**On “the skyrmion obeys $G\,\hat{\mathbf z}\times\mathbf v+\Gamma\mathbf v=\mathbf F$”.** The signs and both coefficients follow from the magnetization dynamics. The premises are these:

- The film has thickness $d$ and saturation magnetization $M_s$. The unit vector $\mathbf m$ is uniform across the thickness.
- The Landau–Lifshitz–Gilbert equation holds, with $\gamma>0$ and Gilbert damping $\alpha>0$:
$$\dot{\mathbf m}=-\gamma\,\mathbf m\times\mathbf B+\alpha\,\mathbf m\times\dot{\mathbf m},\qquad \mathbf B=-\frac{1}{M_s}\frac{\delta E}{\delta\mathbf m}.$$
- The texture is rigid, $\mathbf m(\mathbf r,t)=\mathbf m_0(\mathbf r-\mathbf R(t))$, so $\dot{\mathbf m}=-v_j\partial_j\mathbf m$ with $\mathbf v=\dot{\mathbf R}$. The dynamics is projected on the two translations.
- The texture is isotropic in the sense $\int\partial_i\mathbf m\cdot\partial_j\mathbf m\,dx\,dy=\mathcal D\,\delta_{ij}$.

Take the cross product of the equation of motion with $\mathbf m$. Since $|\mathbf m|=1$, $\mathbf m\times(\mathbf m\times\dot{\mathbf m})=-\dot{\mathbf m}$. The part of the field perpendicular to $\mathbf m$ is therefore
$$\mathbf B_\perp=\frac{1}{\gamma}\left(\mathbf m\times\dot{\mathbf m}+\alpha\dot{\mathbf m}\right).$$

The force on the centre is $F_i=-\partial E/\partial R_i$. Because $\partial\mathbf m/\partial R_i=-\partial_i\mathbf m$, and $\partial_i\mathbf m$ is perpendicular to $\mathbf m$,
$$F_i=-M_sd\int\mathbf B_\perp\cdot\partial_i\mathbf m\,dx\,dy
=\frac{M_sd}{\gamma}\,v_j\int\left[\mathbf m\cdot(\partial_j\mathbf m\times\partial_i\mathbf m)+\alpha\,\partial_j\mathbf m\cdot\partial_i\mathbf m\right]dx\,dy.$$

Define the topological charge by $4\pi Q=\int\mathbf m\cdot(\partial_x\mathbf m\times\partial_y\mathbf m)\,dx\,dy$. The first term is antisymmetric in $i,j$, so the two components read $F_x=\Gamma v_x-Gv_y$ and $F_y=Gv_x+\Gamma v_y$, with
$$G=\frac{4\pi QM_sd}{\gamma},\qquad \Gamma=\frac{\alpha M_sd\,\mathcal D}{\gamma}.$$
This is the quoted line. No term in $\dot{\mathbf v}$ appears, which is the meaning of “massless”.

**On “small damping means $\Gamma\ll|G|$”.** Take $|Q|=1$ and write $\mathcal D=4\pi\eta$. Then $\Gamma/|G|=\alpha\eta$. The shape factor $\eta$ has a lower bound. From
$$|\partial_x\mathbf m|^2+|\partial_y\mathbf m|^2\ge2|\partial_x\mathbf m|\,|\partial_y\mathbf m|\ge2\left|\mathbf m\cdot(\partial_x\mathbf m\times\partial_y\mathbf m)\right|,$$
integration gives $2\mathcal D\ge8\pi$, hence $\eta\ge1$. Small damping in the sense used below is thus $\alpha\eta\ll1$, a condition on the texture as well as on $\alpha$.

**On “solving for the velocity”.** Let $J$ be the matrix of $\hat{\mathbf z}\times$ in the plane:
$$J=\begin{pmatrix}0&-1\\1&0\end{pmatrix},\qquad J^2=-1,\qquad J^{T}=-J.$$
The equation of motion is $A\mathbf v=\mathbf F$ with $A=\Gamma+GJ$. Since $(\Gamma+GJ)(\Gamma-GJ)=\Gamma^2+G^2$, the inverse is
$$K=A^{-1}=\frac{\Gamma-GJ}{G^2+\Gamma^2}.$$
The part of the velocity along the force has mobility $\Gamma/(G^2+\Gamma^2)$. The part perpendicular to the force has mobility $|G|/(G^2+\Gamma^2)$. One more product is needed later:
$$KK^{T}=\frac{(\Gamma-GJ)(\Gamma+GJ)}{(G^2+\Gamma^2)^2}=\frac{1}{G^2+\Gamma^2}.$$

**On “add thermal noise of strength $2k_BT\Gamma$”.** It has to be shown that $\Gamma$ alone sets this strength at given temperature, although $G$ also enters the response. Let the thermal force $\mathbf f$ be Gaussian with zero mean and
$$\langle f_i(t)f_j(t')\rangle=2S\,\delta_{ij}\,\delta(t-t'),$$
where $S$ depends neither on position nor on the landscape $U(\mathbf R)$. The further premise is thermal equilibrium: in a confining $U$, the density $p\propto e^{-U/k_BT}$ must be stationary.

The Langevin equation is $\mathbf v=K(-\nabla U+\mathbf f)$. By the previous comment, the velocity noise $K\mathbf f$ has covariance $2S\,KK^T\delta(t-t')=2S\,\delta(t-t')/(G^2+\Gamma^2)$. As $K$ is constant, the noise is additive, and the Fokker–Planck equation is $\partial_tp=-\nabla\cdot\mathbf j$ with
$$\mathbf j=-pK\nabla U-\frac{S}{G^2+\Gamma^2}\nabla p.$$
For the Boltzmann density, $\nabla p=-p\nabla U/k_BT$. Insert this and $K$:
$$\mathbf j=\frac{1}{G^2+\Gamma^2}\left[\left(\frac{S}{k_BT}-\Gamma\right)p\nabla U+G\,pJ\nabla U\right].$$

The gyrotropic current, the second term, has no divergence. Indeed $\nabla\cdot(J\nabla U)=-\partial_x\partial_yU+\partial_y\partial_xU=0$, and $\nabla p$ is parallel to $\nabla U$, hence perpendicular to $J\nabla U$. What remains is
$$\nabla\cdot\mathbf j=-\frac{S-k_BT\,\Gamma}{G^2+\Gamma^2}\,\nabla^2p.$$
At a quadratic minimum of $U$ the density has $\nabla^2p<0$, so stationarity requires
$$S=k_BT\,\Gamma.$$
With this value the Boltzmann density is stationary in every smooth confining $U$. The gyrocoupling circulates probability along the contours of $U$ and leaves the noise strength unchanged.

**On “hence $D=k_BT\,\Gamma/(G^2+\Gamma^2)$”.** In a flat landscape $\nabla U=0$, and the displacement is $\Delta\mathbf R=K\int_0^t\mathbf f\,dt'$. Its covariance is
$$\langle\Delta R_i\,\Delta R_j\rangle=2St\,(KK^T)_{ij}=\frac{2k_BT\,\Gamma}{G^2+\Gamma^2}\,t\,\delta_{ij}.$$
With the convention $\langle\Delta R_i\,\Delta R_j\rangle=2Dt\,\delta_{ij}$, which gives $\langle|\Delta\mathbf R|^2\rangle=4Dt$ in the plane,
$$\boxed{D=\frac{k_BT\,\Gamma}{G^2+\Gamma^2}}$$
The result is even in $G$, so skyrmions with $Q=+1$ and $Q=-1$ and the same $|G|$ and $\Gamma$ diffuse equally fast.

**On “the Einstein relation”.** The form $D=k_BT/\Gamma$ belongs to $G=0$. The form that survives is $D=k_BT$ times the mobility along the force, $\Gamma/(G^2+\Gamma^2)$. Relative to $k_BT/\Gamma$, the gyrocoupling divides the diffusion constant by $1+G^2/\Gamma^2$.

**On “the skyrmion turns instead of travelling”.** An auxiliary mass $m_*$ makes this statement precise. Let $m_*\dot{\mathbf v}=-A\mathbf v+\mathbf f$, with the same noise. The stationary velocity covariance $C$ obeys
$$\frac{AC+CA^T}{m_*}=\frac{2S}{m_*^2}.$$
The isotropic solution follows from $A+A^T=2\Gamma$ and is $C=S/(\Gamma m_*)=k_BT/m_*$. Later noise is uncorrelated with $\mathbf v(0)$, so for $t>0$ the velocity correlation matrix is $e^{-At/m_*}C$. Its trace is
$$\langle\mathbf v(t)\cdot\mathbf v(0)\rangle=\frac{2k_BT}{m_*}\,e^{-\Gamma t/m_*}\cos\frac{Gt}{m_*}.$$
The cosine comes from the turning of the velocity, and its negative stretches reduce the time integral. The Green–Kubo formula in the plane gives
$$D=\frac12\int_0^\infty\langle\mathbf v(t)\cdot\mathbf v(0)\rangle\,dt=\frac{k_BT}{m_*}\,\frac{\Gamma/m_*}{(\Gamma/m_*)^2+(G/m_*)^2}=\frac{k_BT\,\Gamma}{G^2+\Gamma^2}.$$
The mass cancels, so the limit $m_*\to0$ returns the boxed result.

**On “at small damping, $D$ grows in proportion to damping”.** Keep $T$, $G$ and the texture fixed. Then $\Gamma\propto\alpha$, and for $G\ne0$
$$\frac{D}{\Gamma}\to\frac{k_BT}{G^2}\quad(\Gamma\to0).$$
The linear law $D_{\rm lin}=k_BT\,\Gamma/G^2$ exceeds $D$ by the fraction $D_{\rm lin}/D-1=\Gamma^2/G^2$. The growth ends where
$$\frac{\partial D}{\partial\Gamma}=k_BT\,\frac{G^2-\Gamma^2}{(G^2+\Gamma^2)^2}=0,$$
at $\Gamma=|G|$, with the maximum $D=k_BT/(2|G|)$. Beyond it, more damping slows diffusion. Damping enters twice: in the numerator through the thermal force, and in the denominator through the resistance to motion. While $\Gamma\ll|G|$, the denominator is dominated by $G^2$, and the thermal force decides the trend.

The diffusion constant rises along the linear law at small damping, peaks at $\Gamma=|G|$, and then falls towards $k_BT/\Gamma$, the form without gyrocoupling. The figure shows $D$ in units of $k_BT/|G|$ against $\Gamma/|G|$ on logarithmic axes, with $T$ and $G$ held fixed.

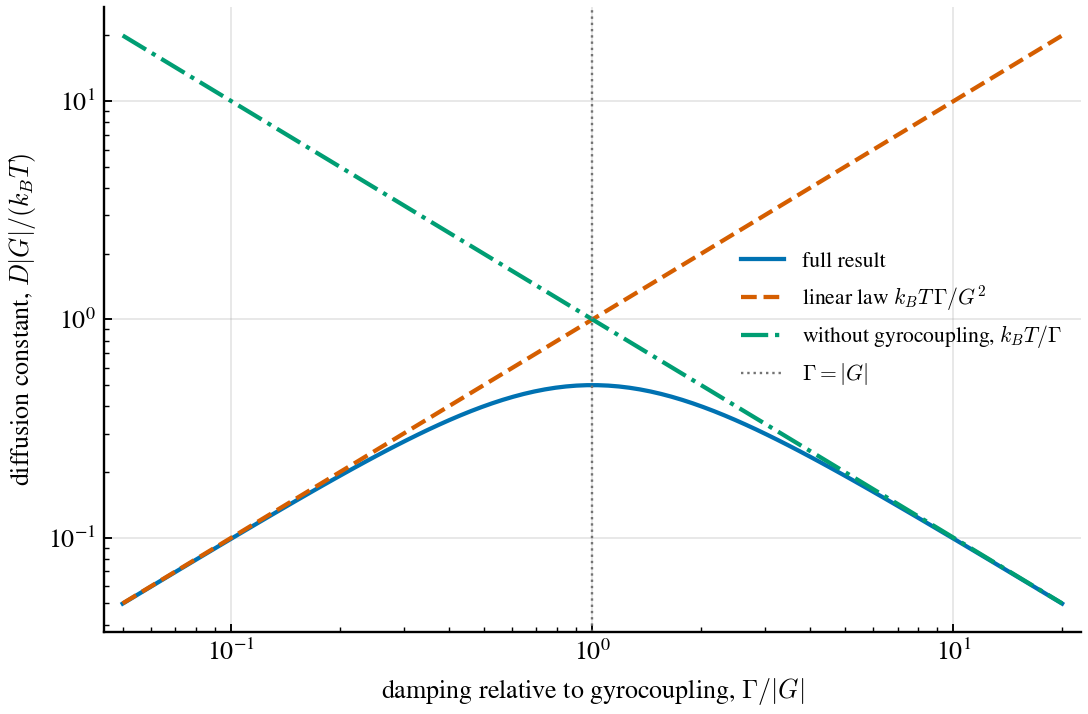

**On “a chamber that shuffles tokens”.** Let a bit stream for stochastic computing be carried by skyrmion tokens whose order is to be randomized. Consider a model chamber with a flat square floor of side $W=$ 3000 nm at 300 K. Two tokens start at the same height, placed symmetrically about the centre with horizontal separation $s=$ 100 nm. They are assumed to diffuse independently, without mutual forces. The task is to find the time after which their left-to-right order is reversed with probability $P=$ 0.4.

Without walls, the horizontal separation is Gaussian with mean $s$. Its variance is the sum of two variances $2Dt$, which is $4Dt$. The probability that it is negative is
$$P=\frac12\,\mathrm{erfc}\frac{s}{\sqrt{8Dt}},\qquad\text{so}\qquad t=\frac{s^2}{8Dz^2}\quad\text{with}\quad \mathrm{erfc}\,z=2P.$$

The assumed film parameters are $M_s=$ 10⁶ A/m, $d=$ 1 nm, $\alpha=$ 0.02, $\eta=$ 2, $|Q|=1$ and $\gamma=g\mu_B/\hbar$ with $g=$ 2. They give:

| Quantity | Value |
|---|---|
| $\lvert G\rvert$ | 7.14 × 10⁻¹⁴ kg/s |
| $\Gamma$ | 2.86 × 10⁻¹⁵ kg/s |
| $D$ | 2.32 × 10⁻⁹ m²/s |
| $k_BT/\Gamma$, without gyrocoupling | 1.45 × 10⁻⁶ m²/s |
| $z$ | 0.179 |
| required time $t$ | 1.68 × 10⁻⁵ s |

The gyrocoupling lengthens the required time by the factor $1+G^2/\Gamma^2=$ 626. Doubling $\alpha$ at fixed texture divides the time by 1.99, as $D$ grows nearly in proportion to damping here.

The walls need a bound, since the formula for $P$ assumes unbounded diffusion. Each token starts at least $b=(W-s)/2$ from every wall. By the reflection principle, Brownian motion travels a distance $b$ in one given direction before time $t$ with probability $\mathrm{erfc}(b/\sqrt{4Dt})$. For two tokens and four walls, the probability that any wall is touched is at most $8\,\mathrm{erfc}(b/\sqrt{4Dt})$, which is 1.6 × 10⁻⁶. Paths with and without walls coincide until the first touch, so the walls change $P$ by no more than this amount. In this model chamber, a stay of 1.68 × 10⁻⁵ s delivers the required reversal probability to within that bound.